# The H₂ singlet–triplet pair: model parameters from Hirschfelder–Silbey energies

## Problem

Two hydrogen atoms a distance $\rho a_0$ apart, with $\rho=4$, carry normalised 1s orbitals $a,b$ of overlap $s=(1+\rho+\rho^2/3)e^{-\rho}=0.1893$. Put $c=\sqrt{1-s^2}$, $\bar a=(b-sa)/c$ and $\bar b=(a-sb)/c$. Assume a model confined to three orthonormal spatial states, with electron 1 written first:

$$|0\rangle=ab,\qquad |1\rangle=\frac{\bar a b+a\bar b}{\sqrt2},\qquad |2\rangle=\bar a\bar b .$$

They are eigenstates of the separated-atom Hamiltonian $H_0$ with energies $E_0$, $E_0+\Delta$ and $E_0+2\Delta$, where $\Delta>0$. The full Hamiltonian $H=H_0+V$ is real and symmetric and commutes with the electron exchange $P$. The projectors $A_\pm=(1\pm P)/2$ select the singlet ($+$) and the triplet ($-$). Define

$$|\pm\rangle=\frac{A_\pm|0\rangle}{n_\pm},\qquad n_\pm^2=\frac{1\pm s^2}{2},\qquad |I\rangle=\frac{c|1\rangle-\sqrt2\,s|2\rangle}{\sqrt{1+s^2}} .$$

The following interaction energies, measured from $E_0$, were made for this exercise. HS denotes Hirschfelder–Silbey theory and SRS symmetrised Rayleigh–Schrödinger theory. Each entry has an independent error of standard deviation $\sigma=0.03$ meV; $s$ carries no error.

| Quantity | Symbol | Value (meV) |
|---|---|---|
| First order, singlet | $\varepsilon_+$ | $-307.1$ |
| First order, triplet | $\varepsilon_-$ | $183.7$ |
| Second order, singlet, HS | $x$ | $-45.4$ |
| Second order, singlet, SRS | $y$ | $-48.0$ |
| Lowest singlet eigenvalue | $E_+$ | $-358.9$ |

(a) Derive the HS equation and its expansion through second order in the energy. (b) Evaluate it for the model. (c) Infer $\Delta$, $w=\langle +|H|I\rangle$ and $U=\langle I|H-E_0|I\rangle$. (d) Propagate the errors.

## Solution

### (a) Primitive function

Let $\Psi_\pm$ be the lowest singlet and triplet eigenfunctions, with $(H-E_0)\Psi_\pm=E_\pm\Psi_\pm$. The primitive function $\Phi=\Psi_++\Psi_-$ has the projections $A_\pm\Phi=\Psi_\pm$. Hence $(H-E_0)\Phi=(E_+A_++E_-A_-)\Phi$, or

$$(H-E_0)\Phi=Q\Phi+JP\Phi,\qquad Q=\frac{E_++E_-}{2},\quad J=\frac{E_+-E_-}{2}. \tag{1}$$

Since $\langle0|(H-E_0)=\langle0|V$, projecting the two eigenvalue equations on $\langle0|$ gives

$$E_\pm\langle0|A_\pm|\Phi\rangle=\langle0|VA_\pm|\Phi\rangle. \tag{2}$$

The HS scheme replaces $V$ by $\lambda V$ in (1) and (2) and expands in $\lambda$, with $\Phi^{(0)}=|0\rangle$ and $\langle0|\Phi\rangle=1$. The first order of (2) yields the Heitler–London energies

$$E_\pm^{(1)}=N_\pm\langle0|VA_\pm|0\rangle,\qquad N_\pm=n_\pm^{-2}.$$

The first order of (1) reads

$$(H_0-E_0)\Phi^{(1)}=\left(Q^{(1)}+J^{(1)}P-V\right)|0\rangle .$$

Its right side is orthogonal to $|0\rangle$, because $n_+^2E_+^{(1)}+n_-^2E_-^{(1)}=\langle0|V|0\rangle$. With the reduced resolvent taken positive, $R_0=|1\rangle\langle1|/\Delta+|2\rangle\langle2|/(2\Delta)$, the solution is

$$\Phi^{(1)}=\Phi^{(1)}_{\rm pol}+J^{(1)}R_0P|0\rangle,\qquad \Phi^{(1)}_{\rm pol}=-R_0V|0\rangle. \tag{3}$$

The second order of (2) is

$$E^{(2)}_{\pm,\rm HS}=N_\pm\langle0|(V-E_\pm^{(1)})A_\pm|\Phi^{(1)}\rangle .$$

SRS is defined by the same expression with the polarisation function $\Phi^{(1)}_{\rm pol}$ in place of $\Phi^{(1)}$. Therefore

$$E^{(2)}_{\pm,\rm HS}-E^{(2)}_{\pm,\rm SRS}=N_\pm J^{(1)}\langle0|(V-E_\pm^{(1)})A_\pm R_0P|0\rangle. \tag{4}$$

### (b) The model

The model space is spanned by $ab$, $ba$ and $aa+bb$, so it contains a single odd state, $|-\rangle$. Expanding $ba$ gives

$$P|0\rangle=s^2|0\rangle+\sqrt2\,sc|1\rangle+c^2|2\rangle .$$

Thus $|I\rangle$ is orthogonal to $|0\rangle$ and $P|0\rangle$, hence to $|\pm\rangle$, and is even. The first-order energies are $\varepsilon_\pm=\langle\pm|H-E_0|\pm\rangle$, and $E_-=\varepsilon_-$. Write $j=J^{(1)}=(\varepsilon_+-\varepsilon_-)/2$. Applying $H-E_0$ to $|0\rangle=n_+|+\rangle+n_-|-\rangle$ gives

$$V|0\rangle=Q^{(1)}|0\rangle+jP|0\rangle+n_+w|I\rangle ,$$

so (3) reduces to $\Phi^{(1)}=-n_+wR_0|I\rangle$. Furthermore,

$$\langle0|(V-\varepsilon_+)A_+=n_+w\langle I|,\qquad \langle0|(V-\varepsilon_-)A_-=0 .$$

Both second-order triplet energies therefore vanish. The singlet requires

$$\langle I|R_0|I\rangle=\frac{1}{\Delta(1+s^2)},\qquad \langle I|R_0P|0\rangle=\frac{sc^2}{\Delta\sqrt{2(1+s^2)}} ,$$

which lead, with (4), to

$$x=-\frac{w^2}{\Delta(1+s^2)},\qquad D\equiv x-y=\frac{j\,w\,sc^2}{\Delta(1+s^2)}. \tag{5}$$

Because $|D|\le s|jw|/\Delta$, the HS–SRS difference is exponentially small at large $\rho$, provided $jw/\Delta$ stays bounded. Finally, the singlet secular equation is

$$(\varepsilon_+-E_+)(U-E_+)=w^2. \tag{6}$$

### (c) Inversion

The ratio of the two equations (5) eliminates $\Delta$. With $G=\varepsilon_+-E_+$ and $K=w^2/G$, equations (5) and (6) give

$$w=-\frac{j\,sc^2x}{D},\qquad \Delta=-\frac{j^2s^2c^4x}{(1+s^2)D^2},\qquad U=E_++K .$$

The data yield $j=-245.4$ meV, $D=2.6$ meV and $G=51.8$ meV. As $j$, $D$ and $G$ are nonzero, the solution is unique. The sign $x<0$ ensures $\Delta>0$, and $G>0$ makes $E_+$ the lower root of (6). The model's parameters are

$$w=−782\ \text{meV},\qquad \Delta=13.0\ \text{eV},\qquad U=11.4\ \text{eV}.$$

Its primitive function obeys (1) with $Q=-87.6$ meV and $J=-271.3$ meV.

### (d) Errors

To first order in the data errors, with $\delta j=(\delta\varepsilon_+-\delta\varepsilon_-)/2$,

$$\frac{\delta w}{w}=\frac{\delta j}{j}+\frac{\delta x}{x}-\frac{\delta x-\delta y}{D},\qquad \frac{\delta\Delta}{\Delta}=\frac{2\,\delta j}{j}+\frac{\delta x}{x}-\frac{2(\delta x-\delta y)}{D},$$

$$\delta U=\delta E_++K\left(\frac{2\,\delta w}{w}-\frac{\delta\varepsilon_+-\delta E_+}{G}\right).$$

Collecting the coefficient of each independent datum before squaring gives

$$\frac{\sigma_w^2}{w^2}=\sigma^2\left[\frac{1}{2j^2}+\left(\frac1x-\frac1D\right)^2+\frac1{D^2}\right],$$

$$\frac{\sigma_\Delta^2}{\Delta^2}=\sigma^2\left[\frac{2}{j^2}+\left(\frac1x-\frac2D\right)^2+\frac4{D^2}\right],$$

$$\frac{\sigma_U^2}{K^2}=\sigma^2\left[\left(\frac1j-\frac1G\right)^2+\frac1{j^2}+4\left(\frac1x-\frac1D\right)^2+\frac4{D^2}+\left(\frac1K+\frac1G\right)^2\right].$$

Numerically, $\sigma_w=13$ meV, $\sigma_\Delta=0.4$ eV and $\sigma_U=0.4$ eV.

The terms in $1/D$ dominate. By themselves they give a relative error $\sqrt2\,\sigma/|D|=1.6$ % for $w$ and twice that for $\Delta$. The combination $w^2/\Delta=-(1+s^2)x$ does not contain $D$ and has the smaller relative error $\sigma/|x|=0.066$ %. The HS energy thus fixes $w^2/\Delta$, while the precision of $w$ and $\Delta$ separately is limited by that of the difference (4).

The relative errors of $w$ and $\Delta$ climb as $1/D$ when the HS and SRS energies approach each other, while that of $w^2/\Delta$ stays flat. The curves show the first-order errors as $D$ is varied through $y$, with $x=-45.4$ meV, $j=-245.4$ meV and $\sigma=0.03$ meV held fixed. At the marked value of the given data, $D=2.6$ meV, the relative error of $\Delta$ is about 50 times that of $w^2/\Delta$.

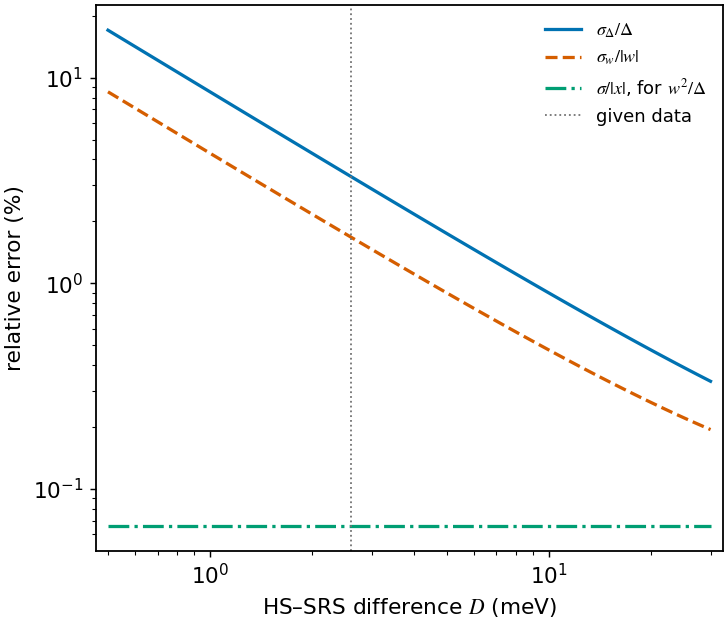

